# Pair momentum and jellium density from F12 cutoff errors

## Model

Hartree atomic units are used. The valence electrons of silicon are modelled as jellium of volume $\Omega$, with density parameter $r_s$, plasma frequency $\omega_p=(3/r_s^3)^{1/2}$ and Fermi momentum $k_F=(9\pi/4)^{1/3}/r_s$. The zeroth-order Hamiltonian is the kinetic energy.

An occupied pair has relative momentum $\mathbf k=(\mathbf k_1-\mathbf k_2)/2$, with $0<k<k_F$. It scatters to relative momentum $\mathbf p$ with the first-order amplitude

$$t(\mathbf p)=-\frac{4\pi}{q^2(p^2-k^2)},\qquad \mathbf q=\mathbf p-\mathbf k .$$

For $p>2k_F$ no final state is Pauli blocked. Singlets take the even part and triplets the odd part, $t_\pm=[t(\mathbf p)\pm t(-\mathbf p)]/2$.

Amplitudes below a cutoff $P>2k_F$ are optimised freely. Above it they are fixed to $c\,g_\pm$, those of the geminal $c f(r)e^{i\mathbf k\cdot\mathbf r}$, where $g=\int f e^{-i\mathbf q\cdot\mathbf r}d^3r$:

| Factor | $f(r)$ | $g$ | $\Gamma$ |
|---|---|---|---|
| Slater | $-e^{-\gamma r}/\gamma$ | $-8\pi/(q^2+\gamma^2)^2$ | $2\gamma^2$ |
| Yukawa–Coulomb | $-2(1-e^{-\gamma r})/(\gamma^2r)$ | $-8\pi/[q^2(q^2+\gamma^2)]$ | $\gamma^2$ |

Both have $f'(0)=1$ and $g=-8\pi(q^{-4}-\Gamma q^{-6}+\dots)$. For $c=1/2$ the Yukawa–Coulomb $cf$ has the tail $-1/(\gamma^2r)$, which equals $-1/(\omega_pr)$ for $\gamma^2=\omega_p$.

For a trial amplitude $\tau$ the Hylleraas functional has the integrand $(p^2-k^2)(\tau^2-2\tau t_\pm)$. A normalised singlet or triplet carries the amplitude $\sqrt2\,\tau$. Completing the square puts its second-order energy above the complete-basis limit by $2D_\pm/\Omega$, with

$$D_\pm=\frac1{2\pi^2}\int_P^\infty p^2(p^2-k^2)\left\langle(t_\pm-c\,g_\pm)^2\right\rangle dp .\tag{1}$$

The brackets average over $x$, the cosine of the angle between $\mathbf p$ and $\mathbf k$. The errors without a geminal ($c=0$) are written $D^0_\pm$.

## Problem

These errors for one pair are made for the exercise and rounded to three figures. The last two columns belong to the Yukawa–Coulomb factor with $\gamma^2=\omega_p$ and cusp-matched $c$.

| $P$ | $D_+^0$ | $D_-^0$ | $D_+$ | $D_-$ |
|---|---|---|---|---|
| 5 | 0.0216 | 2.50 × 10⁻⁴ | 1.21 × 10⁻⁵ | 1.61 × 10⁻⁷ |
| 10 | 0.00268 | 7.72 × 10⁻⁶ | 9.87 × 10⁻⁸ | 3.16 × 10⁻¹⁰ |

Find $k$, $\gamma$ and $r_s$, with error bounds.

## Cusp matching

Put $\kappa=k^2$ and $q^2=p^2-2pkx+\kappa$. For $p\gg k,\gamma$,

$$t_+=-\frac{4\pi}{p^4}\Big[1+\frac{4x^2\kappa}{p^2}+\dots\Big],\qquad g_+=-\frac{8\pi}{p^4}\Big[1+\frac{(12x^2-2)\kappa-\Gamma}{p^2}+\dots\Big],$$

$$t_-=-\frac{8\pi kx}{p^5}\Big[1+\frac{(4x^2-1)\kappa}{p^2}+\dots\Big],\qquad g_-=-\frac{32\pi kx}{p^5}\Big[1+\frac{(8x^2-3)\kappa-3\Gamma/2}{p^2}+\dots\Big].$$

The leading terms cancel for $c=1/2$ (even) and $c=1/4$ (odd), leaving

$$t_+-\tfrac12g_+\simeq-\frac{4\pi}{p^6}\big[\Gamma+(2-8x^2)\kappa\big],\qquad t_--\tfrac14g_-\simeq-\frac{8\pi kx}{p^7}\big[\tfrac32\Gamma+(2-4x^2)\kappa\big].$$

Each expansion proceeds in powers of $p^{-2}$. With $\langle x^{2j}\rangle=1/(2j+1)$, Eq. (1) gives $P^nD=A+B/P^2+O(P^{-4})$, with constants $A$ and $B$:

| Error | $n$ | $A$ |
|---|---|---|
| $D_+^0$ | 3 | $A_+^0=\frac83$ |
| $D_-^0$ | 5 | $A_-^0=\frac{32}{15}\kappa$ |
| $D_+$ | 7 | $A_+=\frac87\big[(\Gamma-\frac23\kappa)^2+\frac{256}{45}\kappa^2\big]$ |
| $D_-$ | 9 | $A_-=\frac83\kappa\big[(\Gamma-\frac4{15}\kappa)^2+\frac{256}{525}\kappa^2\big]$ |

## Inversion

The slopes $\log_2[D(P)/D(2P)]$ of the four data columns are 3.01, 5.02, 6.94 and 8.99, in line with these exponents.

Let $Y_1$ and $Y_2$ be $P^nD$ at the lower and the doubled cutoff. Then $A=(4Y_2-Y_1)/3$ eliminates $B$:

$A_+^0$ = 2.673, $A_-^0$ = 0.7689, $A_+$ = 1.001, $A_-$ = 0.3165.

The first checks the normalisation against $8/3$. The second gives $\kappa=15A_-^0/32$ = 0.360.

The other two have the form $M=(\Gamma-a\kappa)^2+b\kappa^2$:

- even: $M=7A_+/8$, $a=2/3$, $b=256/45$;
- odd: $M=3A_-/(8\kappa)$, $a=4/15$, $b=256/525$.

Hence

$$\Gamma=a\kappa\pm R,\qquad R=\sqrt{M-b\kappa^2}.\tag{2}$$

The lower roots, −0.130 (even) and −0.420 (odd), are negative and are rejected because $\Gamma>0$.

## Error propagation

Rounding leaves each entry with a relative error of at most $\epsilon$ = 0.5%. Thus $|\delta\ln A|\le\epsilon(4Y_2+Y_1)/(4Y_2-Y_1)$ to first order. The largest of the four bounds is $\eta$ = 0.84%. It also bounds $\delta\ln\kappa=\delta\ln A_-^0$, so $|\delta k|\le\eta k/2$.

Write $\delta\ln M=\delta\ln A-m\,\delta\ln\kappa$, with $m=0$ (even) or $m=1$ (odd). Differentiating the upper root of Eq. (2) gives

$$\delta\Gamma=U\,\delta\ln A+V\,\delta\ln\kappa,\qquad U=\frac{M}{2R},\qquad V=a\kappa-\frac{b\kappa^2}{R}-mU,$$

so that $|\delta\Gamma|\le\eta(|U|+|V|)$. Both coefficients diverge as $R\to0$, where $\Gamma=a\kappa$ minimises the leading cutoff error.

| Channel | $\Gamma$ | $U$ | $V$ | Bound on $\delta\Gamma$ |
|---|---|---|---|---|
| even | 0.610 | 1.18 | −1.76 | 0.025 |
| odd | 0.612 | 0.319 | −0.346 | 0.006 |

The two values agree within their bounds. The $\Gamma$-independent term $b\kappa^2$ makes up 84% of $M$ in the even channel and 19% in the odd one. The odd bound is 4.4 times tighter, so the odd value is adopted.

The ratio $A_\pm(\Gamma)/A_\pm(\omega_p)$ is plotted against a trial $\Gamma$ for $k$ = 0.6 bohr⁻¹ and $\omega_p$ = 0.612, the assumed model values behind the data. Each parabola crosses unity at the two roots of Eq. (2): the lower roots are negative and differ between the channels, while the upper root is common to both. The odd curve is the steeper one there, so the same relative error in $A$ shifts $\Gamma$ less.

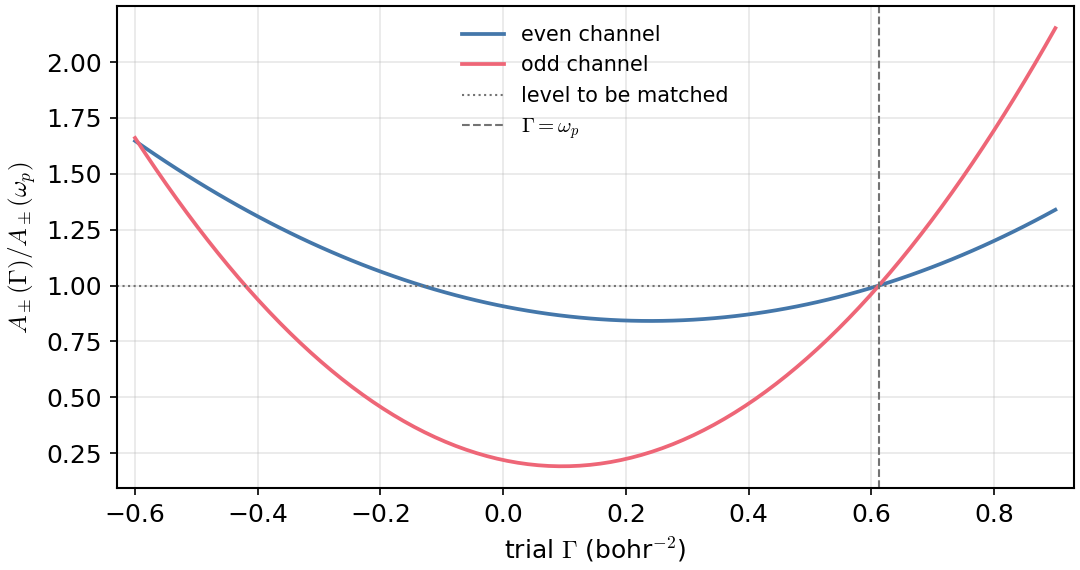

## Result

With $\Gamma=\gamma^2=\omega_p$ we have $r_s=(3/\Gamma^2)^{1/3}$, $\delta\ln\gamma=\frac12\delta\ln\Gamma$ and $\delta\ln r_s=-\frac23\delta\ln\Gamma$. Therefore

- $k$ = 0.600 ± 0.003 bohr⁻¹,
- $\gamma$ = 0.782 ± 0.004 bohr⁻¹,
- $r_s$ = 2.001 ± 0.012.

Then $k_F$ = 0.959 bohr⁻¹, and the premises $k<k_F$ and $P>2k_F$ hold.

A Slater factor with $\gamma=\sqrt{\Gamma/2}$ = 0.553 bohr⁻¹ has the same four coefficients $A$. The inferred density therefore rests on the stated form of the factor and on $\gamma^2=\omega_p$.

The data were generated from Eq. (1) with the assumed model values $k$ = 0.6 bohr⁻¹ and $r_s$ = 2.0, both inside the bounds. Inverting the unrounded integrals isolates the effect of the dropped $O(P^{-4})$ terms. They shift the odd-channel $\Gamma$ by 7 × 10⁻⁵ in magnitude, less than a tenth of its rounding bound.